# Appendix: Thermal-stability bound from a zero-failure retention bake

## Premises and conventions

A magnetic memory cell stores a bit in one of two magnetization states separated by an energy barrier $E_b$. Its thermal stability at the bake temperature $T$ is

$$\Delta=\frac{E_b(T)}{k_BT},$$

where $T$ is the absolute temperature and $E_b(T)$ is the barrier for leaving the written state. All logarithms are natural. The derivation uses these premises:

1. The array has $N$ cells with the same $\Delta$, and they reverse independently of one another.
2. During the bake, of duration $t$, the temperature is constant. A cell still in its written state leaves it with a constant probability per unit time, given by the Néel–Arrhenius law
$$\Gamma=f_0e^{-\Delta}.$$
3. The attempt rate $f_0$ is known and does not depend on $\Delta$.
4. Every cell starts in its written state, reversals occur during the bake alone, and the final read is free of error.
5. A reversed cell stays reversed until the read. This premise is lifted further below.

The observation is that the read finds no reversed cell. The task is to convert it into a lower bound on $\Delta$ at confidence $1-a$, with $0<a<1$.

## Probability of a bake without failures

Let $S(t')$ be the probability that one cell has not reversed by time $t'$. To survive until $t'+dt'$, the cell must survive until $t'$ and then not reverse during $dt'$. By premise 2,

$$S(t'+dt')=S(t')\,(1-\Gamma\,dt'),\qquad\text{so}\qquad \frac{dS}{dt'}=-\Gamma S .$$

With $S(0)=1$ the solution at the end of the bake is $S(t)=e^{-\Gamma t}$. By premise 5, this is also the probability that the read finds the cell in its written state.

The cells are independent, so their survival probabilities multiply. The probability of finding no reversed cell is

$$P_0(\Delta)=\left(e^{-\Gamma t}\right)^N=\exp\!\left(-Nf_0t\,e^{-\Delta}\right). \tag{1}$$

Its derivative,

$$\frac{dP_0}{d\Delta}=Nf_0t\,e^{-\Delta}\,P_0(\Delta)>0,$$

shows that $P_0$ increases strictly with $\Delta$. A less stable array is less likely to pass the bake.

## From the probability to the bound

Define $\Delta_L$ as the stability at which a bake without failures has probability $a$:

$$\exp\!\left(-Nf_0t\,e^{-\Delta_L}\right)=a .$$

Taking the logarithm and changing the sign gives

$$Nf_0t\,e^{-\Delta_L}=\ln\frac1a .$$

Both sides are positive. Division by $Nf_0t$ and a second logarithm give

$$\Delta_L=\ln\!\left[\frac{Nf_0t}{\ln(1/a)}\right]. \tag{2}$$

The decision rule is now: if the read finds no reversed cell, claim $\Delta\ge\Delta_L$; if it finds one or more, make no claim. The confidence of this rule follows from two cases.

- If the true stability satisfies $\Delta\ge\Delta_L$, the claim is true whenever it is made.
- If $\Delta<\Delta_L$, the claim is false whenever it is made. It is made with probability $P_0(\Delta)$, and since $P_0$ is increasing, $P_0(\Delta)<P_0(\Delta_L)=a$.

Whatever the true $\Delta$, the rule therefore produces a false claim with probability below $a$. In this sense a bake without failures establishes, with confidence $1-a$,

$$\boxed{\;\Delta\ \ge\ \ln\!\left[\frac{Nf_0t}{\ln(1/a)}\right]\;} \tag{3}$$

The confidence refers to repeated use of the rule at fixed $\Delta$. It is not a probability distribution for $\Delta$, as no prior distribution was introduced.

The bound cannot be raised at the same confidence. Suppose the rule claimed $\Delta\ge\Delta'$ with $\Delta'>\Delta_L$. For a true stability between $\Delta_L$ and $\Delta'$ the claim would be false, yet it would be made with probability $P_0(\Delta)>a$.

Since $\Gamma=f_0e^{-\Delta}$, inequality (3) is equivalent to

$$\Gamma\le\frac{\ln(1/a)}{Nt}. \tag{4}$$

The bound on the rate does not contain $f_0$. The attempt rate enters when the rate is translated into a stability, and multiplying $f_0$ by a factor $r$ shifts $\Delta_L$ by $\ln r$.

## Including back-switching

Now replace premise 5 by the premise that a reversed cell returns to its written state at the same rate $\Gamma$. Let $p(t')$ be the probability that a cell is in the reversed state at time $t'$. Gain and loss give

$$\frac{dp}{dt'}=\Gamma(1-p)-\Gamma p=\Gamma(1-2p),\qquad p(0)=0,$$

with the solution $p(t)=\tfrac12\left(1-e^{-2\Gamma t}\right)$. The probability that the read finds no reversed cell becomes

$$\tilde P_0=\left(\frac{1+e^{-2\Gamma t}}{2}\right)^{N}. \tag{5}$$

This decreases with $\Gamma$ and hence increases with $\Delta$, so the argument for the decision rule carries over. Setting $\tilde P_0=a$ and writing $x=\ln(1/a)/N$, so that $a^{1/N}=e^{-x}$, gives the largest admissible value of $\Gamma t$:

$$y=-\tfrac12\ln\!\left(2e^{-x}-1\right). \tag{6}$$

It exists if $2e^{-x}>1$, that is, if $a>2^{-N}$. The corresponding stability bound is $\tilde\Delta_L=\ln(f_0t/y)$, whereas (2) reads $\Delta_L=\ln(f_0t/x)$.

To compare them for small $x$, expand the argument of the logarithm in (6):

$$2e^{-x}-1=1-u,\qquad u=2x-x^2+O(x^3).$$

With $-\ln(1-u)=u+u^2/2+O(u^3)$,

$$y=\tfrac12\left(2x-x^2+2x^2\right)+O(x^3)=x+\frac{x^2}{2}+O(x^3).$$

Therefore

$$\Delta_L-\tilde\Delta_L=\ln\frac yx=\frac{\ln(1/a)}{2N}+O(N^{-2}) \tag{7}$$

at fixed $a$. Back-switching lowers the bound, because some cells that reversed have returned before the read, and the reduction vanishes as $1/N$.

## Cells with unequal stabilities

Restore premise 5, but let cell $i$ have its own stability $\Delta_i$, with the same $f_0$ for all cells. The product of survival probabilities is then

$$P_0=\exp\!\left(-f_0t\sum_{i=1}^{N}e^{-\Delta_i}\right)=\exp\!\left(-Nf_0t\,e^{-\Delta_{\rm eff}}\right),\qquad e^{-\Delta_{\rm eff}}=\frac1N\sum_{i=1}^{N}e^{-\Delta_i}.$$

This is (1) with $\Delta$ replaced by $\Delta_{\rm eff}$, so the bake establishes $\Delta_{\rm eff}\ge\Delta_L$ with confidence $1-a$. Two statements follow from it.

**Mean stability.** The function $e^{-\Delta}$ is convex, so Jensen's inequality gives $e^{-\Delta_{\rm eff}}\ge e^{-\bar\Delta}$, where $\bar\Delta$ is the array mean. Hence $\bar\Delta\ge\Delta_{\rm eff}\ge\Delta_L$.

**Weakest cell.** One term of a sum of positive terms cannot exceed the sum, so $e^{-\Delta_{\min}}\le Ne^{-\Delta_{\rm eff}}$. Hence

$$\Delta_{\min}\ge\Delta_L-\ln N=\ln\!\left[\frac{f_0t}{\ln(1/a)}\right]. \tag{8}$$

The factor $N$ has disappeared. The gain from a large array thus applies to $\Delta_{\rm eff}$ and to the mean, while the guarantee for each individual cell is the one that a bake of a single cell would give.

## Numerical illustration: a 1 Mbit array baked for one hour

Take 1 Mbit as $N=2^{20}=$ 1048576 cells, a bake time $t=$ 3600 s and a bake temperature of 150 °C, which is (150 + 273.15) K = 423.15 K. The model uses an assumed attempt rate $f_0=$ 10⁹ s⁻¹. The chosen error probability is $a=$ 0.05, so the confidence is 95%.

The two ingredients of (2) are

- $Nf_0t=$ 3.77 × 10¹⁸,
- $\ln(1/a)=$ 3.00.

If the read finds no reversed cell, the bound for identical cells is

$$\Delta\ge\Delta_L,\qquad \Delta_L=\ln\!\left[\frac{Nf_0t}{\ln(1/a)}\right],$$

with $\Delta_L=$ **41.68** at the bake temperature. The equivalent barrier bound is $E_b\ge k_BT\Delta_L=$ 1.52 eV, and (4) limits the reversal rate per cell to at most 7.94 × 10⁻¹⁰ s⁻¹.

The step from (1) to (2), setting $P_0(\Delta_L)=a$, is illustrated by plotting $P_0$ against $\Delta$ for identical cells without back-switching, with $N=2^{20}$, $t=$ 3600 s and $f_0=$ 10⁹ s⁻¹ held fixed. The curve rises with $\Delta$ and crosses the level $a=$ 0.05 at $\Delta_L=$ 41.68. To the left of this crossing the claim $\Delta\ge\Delta_L$ would be false, and the probability of making it lies below $a$.

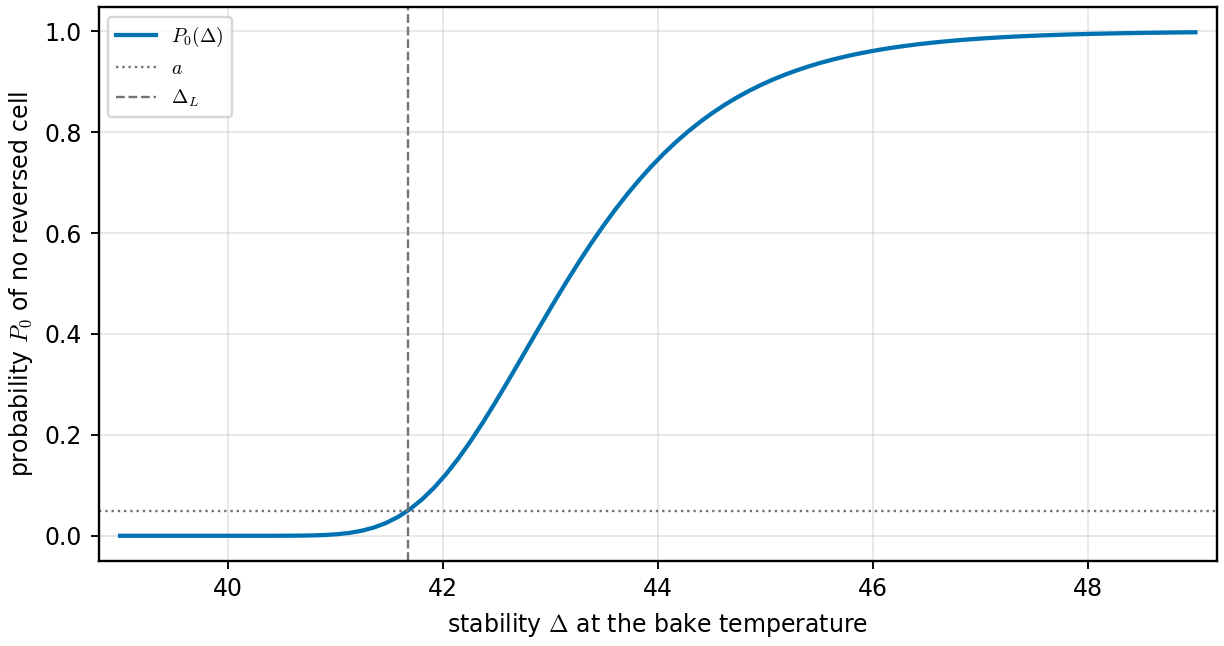

With back-switching at equal rates, the bound is lower by 1.43 × 10⁻⁶, which leaves the two decimals quoted for $\Delta_L$ unchanged. If the attempt rate were ten times smaller than assumed, the bound would fall by $\ln 10=$ 2.30. If the cells were unequal, the value 41.68 would bound $\Delta_{\rm eff}$ and the mean stability, and (8) would guarantee $\Delta_{\min}\ge$ 27.81 for the weakest cell.